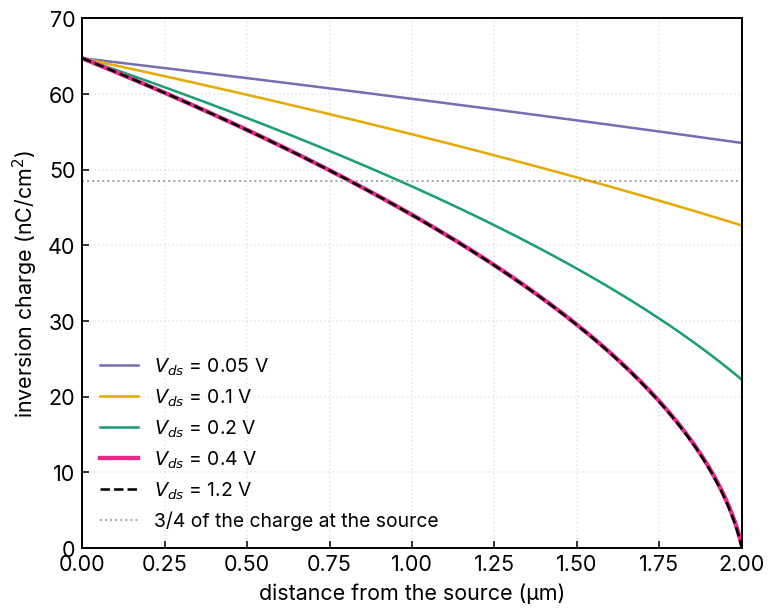

The square-law transistor is the natural neighbour of this channel. There drift carries everything, and constant current makes $Q^2$, the square of the inversion charge, fall linearly with distance. The opposite limit is the base of a bipolar transistor, where diffusion carries everything and the charge itself falls linearly. The curves here come from a charge-sheet model of a 2 µm silicon-like n-channel device at 300 K, which keeps both currents. Suppose it is to serve as a current source with as little drain voltage as possible.

**What carries over.** The saturated profile (black dashes) still bends down towards an almost empty drain end, as in the square law. The two limits can be told apart on the dotted line. With an empty drain end, a pure-drift profile would cross it at $\tfrac{7}{16}$ of the channel, 0.875 µm, and a pure-diffusion profile at $\tfrac14$, 0.50 µm. Read the actual crossing, $x$. Because the two currents add, the diffusion share of the total is

$$s \approx \frac{0.875 - x/\text{µm}}{0.375}.$$

The result is about one sixth; a reading error of 0.01 µm moves it by about 3 percentage points.

**What changes.** That modest share matters more when saturation is incomplete. In the drift-only limit, the drain charge drops by about 261 nC/cm² per volt of $V_{ds}$. Starting from the same source charge, 0.2 V would leave 12 nC/cm² at the drain, and the current would already be at 96 % of its plateau.

Now take the right-hand end of the teal curve and divide it by the common starting value to get the ratio $r$. With diffusion included,

$$\frac{I}{I_\text{sat}} \approx (1-s)(1-r^2) + s(1-r),$$

which gives about 85 %. The drain keeps more charge because part of the applied voltage goes into the fall in electron density along the channel, not into the surface potential. The shortfall from the plateau is therefore about four times what the drift-only estimate allows.

**The choice.** For a current within 1 % of the plateau, take 0.4 V, the lowest drawn setting that meets the requirement. Its magenta curve lies under the black dashes along the whole channel, so the further 0.8 V buys room for the drain to swing, but no useful current. This holds for a channel of fixed electrical length; in a real device the pinched-off region grows with $V_{ds}$, and the current keeps creeping up. Choose 0.2 V only if the circuit can accept the missing current and its stronger dependence on drain voltage.

For a nearly uniform channel, as in a small-signal resistor, the dotted line serves as a different test: require the whole profile to stay above it. Only one of the five settings passes.

The calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
